# Which formula for a skyrmion's exchange energy?

A skyrmion is a round magnetic texture whose core points opposite to its surroundings. Let $R$ be the radius at which the magnetization lies in the film plane, $\Delta$ the wall width, and $x=R/\Delta$. For exchange stiffness $A$ and film thickness $t$, there are two quick estimates of the exchange energy $E$:

$$B=8\pi At,\qquad W=4\pi At\left(x+\frac1x\right).$$

$B$ is the lowest exchange energy that a smooth texture of unit topological charge can have, so $E\ge B$. $W$ treats the skyrmion as a thin wall bent into a circle, which is justified for $x\gg1$. The third option is to integrate the exchange density over the whole profile. When is each worth using?

## A criterion for the better estimate

Compare the squared errors of the two estimates. The difference factorizes:

$$(E-B)^2-(W-E)^2=(W-B)(2E-W-B).$$

The first factor is never negative, because

$$W-B=4\pi At\,\frac{(x-1)^2}{x}.$$

So, away from $x=1$, the second factor decides. **$W$ is the better estimate exactly when $E$ lies above the midpoint of the two estimates,**

$$M=\frac{W+B}{2}=2\pi At\,\frac{(x+1)^2}{x}.$$

For small $x$, $M$ diverges while $E$ approaches $B$, so $B$ wins. For large $x$, $E$ approaches $W$, which is then far above $B$, so $W$ wins. By continuity, $E$ must cross $M$ somewhere between.

The algebra also predicts two kinds of tie. At $x=1$ the estimates coincide, and since $W-B$ vanishes quadratically, the error curves should touch without crossing. Where $E=M$, the errors are equal in size but opposite in sign, and there the curves should cross.

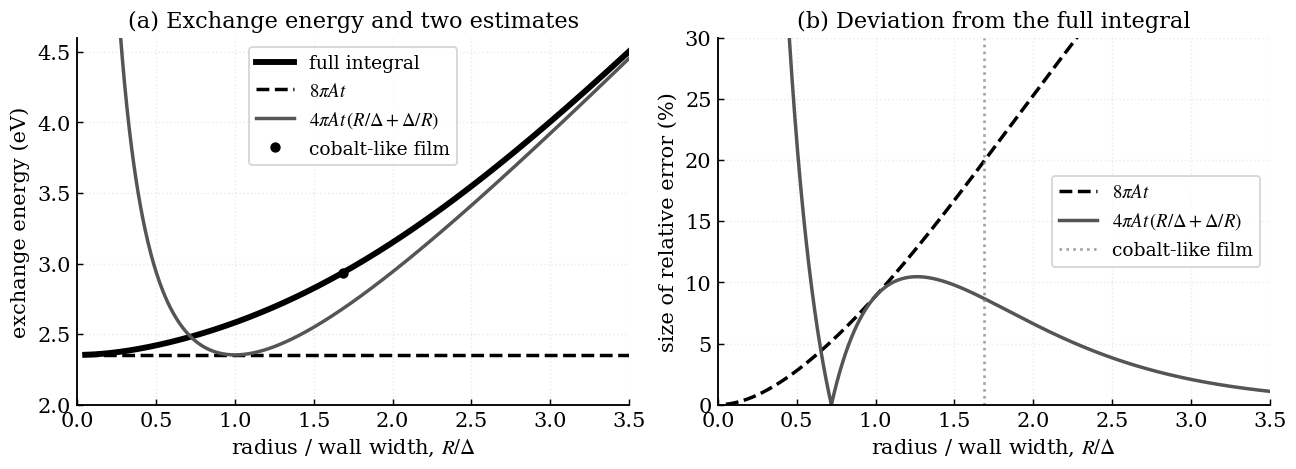

## The test

The curves are continuum results for a model wall profile, with $A=15$ pJ/m and $t=1$ nm, values typical of a cobalt-like film. This makes $2\pi At=0.588$ eV. Two trial points bracket the change of winner, with $E$ read from the thick curve in panel (a):

| $x$ | $M$ (eV) | $E$ (eV) | better estimate |
|---|---:|---:|---|
| 0.5 | 2.65 | about 2.42 | $B$ |
| 0.8 | 2.38 | about 2.51 | $W$ |

The crossing in panel (b) narrows this bracket to a single value of $x$. Go back to panel (a) at that value: the thick curve runs midway between the grey curve above it and the dashed line below.

The other tie is at $x=1$. In panel (a) the grey curve rests on the dashed line at 2.35 eV, with the full integral near 2.58 eV. Both errors should therefore be

$$\frac{2.58-2.35}{2.58}\approx9\,\%.$$

Panel (b) shows the two curves meeting at this height, with the grey one lower on either side, as the quadratic factor requires.

The sharp notch in the grey error curve has a different origin. There $W$ passes through $E$ from above to below, and the absolute value folds the sign change into a corner. The thin-wall approximation has not become valid at this small radius: its error rises again to the right of the notch, and only beyond the hump does it settle into a steady decline.

## Choosing with a tolerance

Being the better estimate does not make a formula good enough. Suppose an error of 5 % is acceptable, and follow that height across panel (b):

- **The constant $B$** serves for small skyrmions, up to $x\approx0.7$. It needs no knowledge of the radius beyond that.
- **The wall formula $W$** serves for large ones, from $x\approx2.3$ upward, and also in a narrow window around its notch.
- **The full integral** is needed in the gap between that window and $x\approx2.3$.

The dotted line marks the film's skyrmion, whose $R$ and $\Delta$ minimize the total energy within this family of profiles. Its two intersections give the price of each shortcut: $W$ cuts the error of $B$ by more than half, yet still misses the tolerance. For this skyrmion, the integral is worth doing.